\section*{Minimum miscut for a pit-free step-terrace finish: what moves the threshold?}

\subsection*{The surface I am modelling}

I take a model c-plane GaN surface under a colloidal silica slurry. Its miscut angle $\theta$ is measured from the c-plane. Straight, parallel steps of height $h$ separate flat terraces of width $w$, so

\begin{equation}
\tan\theta=\frac{h}{w}.
\label{eq:geom}
\end{equation}

My premises are these.

\begin{itemize}
\item The slurry removes crystal at the step edges, and every edge retreats at the same speed $v$. In the base case $v$ does not depend on $w$.
\item Pits nucleate on the terraces independently of each other, at a uniform rate $J$ per area and time.
\item A pit is one crystal layer deep. I count it as a point, so I subtract no pit area from the terrace.
\item The base-case step is one layer high. When it passes, it removes the layer together with the pits in it.
\end{itemize}

A point on a layer is uncovered when the step above it retreats past. It is removed when the edge of its own layer arrives. These two edges are a distance $w$ apart, so the point is exposed for a time

\begin{equation}
\tau=\frac{w}{v}.
\label{eq:tau}
\end{equation}

A $w\times w$ patch of the layer therefore collects, over its whole exposure, a mean number of pits

\begin{equation}
\mu=J\,w^2\,\tau=\frac{J w^3}{v}.
\label{eq:mu}
\end{equation}

I call the finish pit-free when $\mu<1$. This is a statement about a mean on one patch. Since the nucleation events are independent, the probability that the patch collects no pit at all is

\begin{equation}
P_0=e^{-\mu}.
\label{eq:poisson}
\end{equation}

The condition $\mu<1$ means $w<w_*=(v/J)^{1/3}$. With \eqref{eq:geom} it becomes

\begin{equation}
\tan\theta>\tan\theta_*=h\left(\frac{J}{v}\right)^{1/3}.
\label{eq:main}
\end{equation}

The three powers of $w$ have separate origins: two come from the area of the patch and one from the exposure time. I will use this split in the reasoning below.

\subsection*{Base case}

I use an assumed step height of 0.26 nm and an assumed step speed of 0.8 nm/s. For the nucleation rate I assume one pit per 100 s on a square of side 100 nm. The angles that follow are results of this model.

The widest admissible terrace is $w_*=$ 92.8 nm, and the threshold miscut is $\theta_*=$ 0.160 degrees.

As a test piece I keep a wafer with a miscut of 0.25 degrees. Its terraces are 59.6 nm wide and its mean count is $\mu=$ 0.264. It passes. From \eqref{eq:geom} and \eqref{eq:main},

\begin{equation}
\mu=\left(\frac{\tan\theta_*}{\tan\theta}\right)^3 .
\label{eq:reserve}
\end{equation}

Now I change one thing at a time. Each time I ask which way the threshold moves and how far, and whether the test wafer still passes. Unless I say otherwise, every change starts again from the base case.

\subsection*{Change 1: pits nucleate eight times faster}

\textbf{Question.} $J$ rises eightfold while $h$ and $v$ stay fixed. Does the threshold rise eightfold?

\textbf{Reasoning.} At the old terrace width the patch collects eight times as many pits. I must narrow the terraces, so the threshold rises. Halving $w$ cuts the area to a quarter and the exposure time to a half. Together these give the factor of eight that I need. Half the width at the same step height means twice the tangent. The threshold tangent doubles.

\textbf{Calculation.} Equation \eqref{eq:main} gives the factor $8^{1/3}=2$, and the threshold becomes 0.321 degrees. The test wafer now has $\mu=$ 2.12 and fails.

\subsection*{Change 2: the steps move at half speed}

\textbf{Question.} $v$ is halved while $J$ and $h$ stay fixed. Is a slower, gentler finish also a safer one?

\textbf{Reasoning.} Slower steps leave each layer exposed for longer, and the pits keep nucleating at the old rate. The count on a given terrace doubles, so the threshold rises. It rises by less than a factor of two, because narrowing the terrace reduces the area as well as the exposure time.

\textbf{Calculation.} The factor is $2^{1/3}=$ 1.26, and the threshold becomes 0.202 degrees. The mean count on the test wafer doubles to 0.529. The wafer still passes.

\subsection*{Change 3: everything slows down together}

\textbf{Question.} $J$ and $v$ are both halved. Which of the two effects wins?

\textbf{Reasoning.} Each layer is exposed for twice as long, but pits nucleate half as often. The number of pits per layer is the same, so the threshold should not move.

\textbf{Calculation.} Equation \eqref{eq:main} contains $J$ and $v$ through the ratio $J/v$, which is unchanged. The threshold stays at 0.160 degrees. What does change is the time needed to remove one layer, $w/v$, which doubles. In this model a slowdown helps if it reduces $J$ by a larger factor than $v$.

\subsection*{Change 4: the removal rate is held instead of the step speed}

\textbf{Question.} Suppose the process is adjusted so that the removal rate $R$ along the c-axis stays fixed, whatever the miscut. How does the threshold then respond to the eightfold rise in $J$?

\textbf{Reasoning.} One layer of thickness $h$ leaves in each exposure time, so

\begin{equation}
R=\frac{h}{\tau}=v\tan\theta .
\label{eq:R}
\end{equation}

With $R$ fixed, the exposure time $\tau=h/R$ no longer depends on the terrace width. Narrowing the terraces now reduces the pit count only through the patch area. I have lost one of the three powers of $w$, so I must narrow the terraces further than in Change 1. The sign is the same and the effect is larger.

\textbf{Calculation.} I insert $\tau=h/R$ into $\mu=Jw^2\tau$ and set $\mu<1$:

\begin{equation}
\mu=\frac{J h w^2}{R}<1
\quad\Longrightarrow\quad
\tan\theta>\tan\theta_R=\left(\frac{J h^3}{R}\right)^{1/2}.
\label{eq:fixedR}
\end{equation}

For a fair comparison I choose $R$ so that both thresholds agree before the change. This requires $R=v\tan\theta_*$ with the base-case values, which is 0.00224 nm/s. Then $\tan\theta_R=\tan\theta_*$ at the start.

An eightfold $J$ now multiplies the threshold tangent by $8^{1/2}=$ 2.83, where Change 1 gave 2. The threshold becomes 0.454 degrees. The test wafer has $\mu=$ 3.30 and fails.

The exponent of $J$ thus depends on what the process holds constant: it is $1/3$ at fixed step speed and $1/2$ at fixed removal rate.

\subsection*{Change 5: steps pair up to double height}

\textbf{Question.} The steps merge in pairs, so $h$ doubles. $J$ and $v$ keep their values, and each pit is still one layer deep. Does the miscut requirement loosen, since each passing step now removes twice as much?

\textbf{Reasoning.} A double step removes two layers at once. The pits in the upper layer go with them, so the erasing still works. The widest admissible terrace $w_*=(v/J)^{1/3}$ does not contain $h$ and stays where it was. To keep that width with steps twice as high, the surface must be twice as steep. The requirement tightens by a factor of two.

\textbf{Calculation.} Equation \eqref{eq:main} is linear in $h$. The threshold becomes 0.321 degrees, the same as in Change 1. On the test wafer the miscut is given, so pairing doubles the terrace width. By \eqref{eq:mu} the mean count rises eightfold to 2.12, and the wafer fails.

The agreement with Change 1 follows from rewriting the two thresholds as

\begin{equation}
\tan^3\theta_*=\frac{J h^3}{v},
\qquad
\tan^2\theta_R=\frac{J h^3}{R}.
\label{eq:group}
\end{equation}

In both, $J$ and $h$ enter through the product $Jh^3$. Doubling the step height is therefore equivalent to an eightfold nucleation rate under either kind of process control.

\subsection*{Change 6: a warmer slurry}

\textbf{Question.} The temperature rises from $T_1=$ 298 K to $T_2=$ 318 K. Steps and pits both speed up. Which way does the threshold go?

\textbf{Reasoning.} I let both rates follow Arrhenius laws with constant prefactors, $J\propto e^{-E_J/k_BT}$ and $v\propto e^{-E_v/k_BT}$. The process with the higher barrier gains more from warming. If $E_J>E_v$, then $J/v$ rises and the threshold rises with it. If $E_J<E_v$, the kinetic effect has the opposite sign. The cube root reduces the logarithm of the change in $J/v$ to a third.

The crystal also expands. If the step height is a fixed fraction of the lattice period along c, then $h$ grows with temperature and pushes the threshold up slightly.

\textbf{Calculation.} With a constant linear expansion coefficient $\alpha_c$, and with $h$ in the base case referring to $T_1$, the ratio of the thresholds is

\begin{equation}
\frac{\tan\theta_*(T_2)}{\tan\theta_*(T_1)}
=\bigl[1+\alpha_c(T_2-T_1)\bigr]
\exp\!\left[\frac{E_J-E_v}{3k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\label{eq:temp}
\end{equation}

I assume barriers $E_J=$ 0.8 eV and $E_v=$ 0.5 eV, and assign the base-case rates to $T_1$. Warming multiplies $J$ by 7.09 and $v$ by 3.40. The exponential in \eqref{eq:temp} is 1.28.

For GaN along c the compiled value is $\alpha_c=$ 3.17 ppm/K (Ioffe Institute, temperature not stated). I use it as constant over the interval. The expansion raises the threshold tangent by 63.4 ppm. This is less than a thousandth of the kinetic increase in the model.

The threshold becomes 0.205 degrees, and the test wafer passes. If I exchange the two barriers, it becomes 0.126 degrees instead. The sign of the response rests on the difference of the barriers, and knowing that both rates rise does not settle it.

\subsection*{Change 7: a stricter meaning of pit-free, patch by patch}

\textbf{Question.} At the threshold \eqref{eq:main} the mean is one, so by \eqref{eq:poisson} a patch stays free of pits with probability 0.368. I now demand a probability of at least 0.9. How much more miscut does that cost?

\textbf{Reasoning.} A higher probability needs a smaller mean, so the threshold rises. The mean falls as the cube of the terrace width, so the price in miscut is the cube root of the required reduction.

\textbf{Calculation.} From \eqref{eq:poisson} the mean may be at most $-\ln P_0$. Together with \eqref{eq:reserve} this gives

\begin{equation}
\tan\theta\ge\frac{\tan\theta_*}{(-\ln P_0)^{1/3}} .
\label{eq:strict}
\end{equation}

The admissible mean is 0.105. The tangent rises by a factor of 2.12, and the threshold becomes 0.340 degrees. The test wafer keeps its patches pit-free with probability 0.768, so it fails the stricter demand.

\subsection*{Change 8: a fixed inspection square}

\textbf{Question.} I stop the polish and inspect a square of side $L=$ 300 nm. I now ask for a mean of less than one pit in this square, whatever the terrace width. How does the threshold change, and does it still follow a cube root?

\textbf{Reasoning.} The inspected area no longer shrinks with the terraces. Of the three powers of $w$, the two from the area are gone and the exposure time remains. Narrowing the terraces is now a weak remedy, so the threshold must react more strongly to $J$ and $v$.

\textbf{Calculation.} At the moment I stop, a point at distance $x$ from the step that uncovered it has been exposed for a time $x/v$. The pit density there is $Jx/v$. I average over one terrace, which corresponds to a random position of the square across the steps:

\begin{equation}
\bar n=\frac1w\int_0^w\frac{Jx}{v}\,dx=\frac{Jw}{2v}.
\label{eq:density}
\end{equation}

The condition $L^2\bar n<1$ then gives

\begin{equation}
\tan\theta>\tan\theta_L=\frac{h J L^2}{2v}
=\frac{L^2}{2w_*^2}\,\tan\theta_* .
\label{eq:inspect}
\end{equation}

The factor $L^2/(2w_*^2)$ is 5.22. It is also the mean number of pits in the square when the surface sits exactly at the threshold \eqref{eq:main}. The new threshold is 0.838 degrees. The test wafer shows a mean of 3.35 pits in the square and fails.

The response to $J$ is now linear. An eightfold nucleation rate raises this threshold tangent eightfold, while double-height steps raise it twofold. The equivalence found in Change 5 is lost, because $J$ and $h$ now enter as $Jh$.

\subsection*{Summary of the responses}

The factors refer to the threshold tangent relative to the base case. The last column gives the verdict for the wafer with a miscut of 0.25 degrees.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Factor & Threshold (degrees) & Test wafer\\
\hline
Base case & 1 & 0.160 & passes\\
1. $J$ eightfold, $v$ fixed & 2 & 0.321 & fails\\
2. $v$ halved & 1.26 & 0.202 & passes\\
3. $J$ and $v$ both halved & 1 & 0.160 & passes\\
4. $J$ eightfold, $R$ fixed & 2.83 & 0.454 & fails\\
5. Double-height steps & 2 & 0.321 & fails\\
6. Warmer slurry, $E_J>E_v$ & 1.28 & 0.205 & passes\\
7. Stricter probability & 2.12 & 0.340 & fails\\
8. Fixed inspection square & 5.22 & 0.838 & fails\\
\hline
\end{tabular}
\end{center}

The strength of the response to $J$ comes down to one count: how many powers of $w$ does the pit number contain? If $\mu\propto Jw^p$ with the other quantities fixed, the threshold tangent varies as $J^{1/p}$. A patch that scales with the terrace gives $p=3$ at fixed step speed and $p=2$ at fixed removal rate. A fixed inspection area at fixed step speed gives $p=1$.

How much nucleation can the test wafer tolerate under each of these three conditions? The plot shows the threshold miscut against $J$ relative to its base-case value, for $h=$ 0.26 nm, with $v=$ 0.8 nm/s or $R=$ 0.00224 nm/s held fixed, and with $L=$ 300 nm for the inspection square. The curves steepen as $p$ falls from 3 to 1, and they cross the wafer's miscut at 3.78 times the base-case rate for the patch at fixed $v$, 2.43 times for the patch at fixed $R$, and 0.298 times for the fixed square; the wafer passes to the left of each crossing.

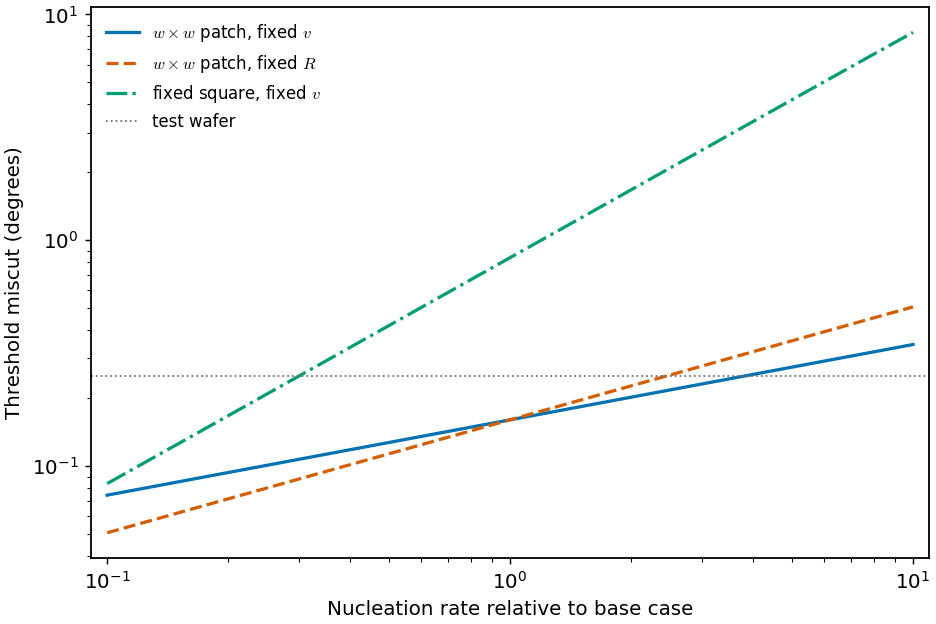

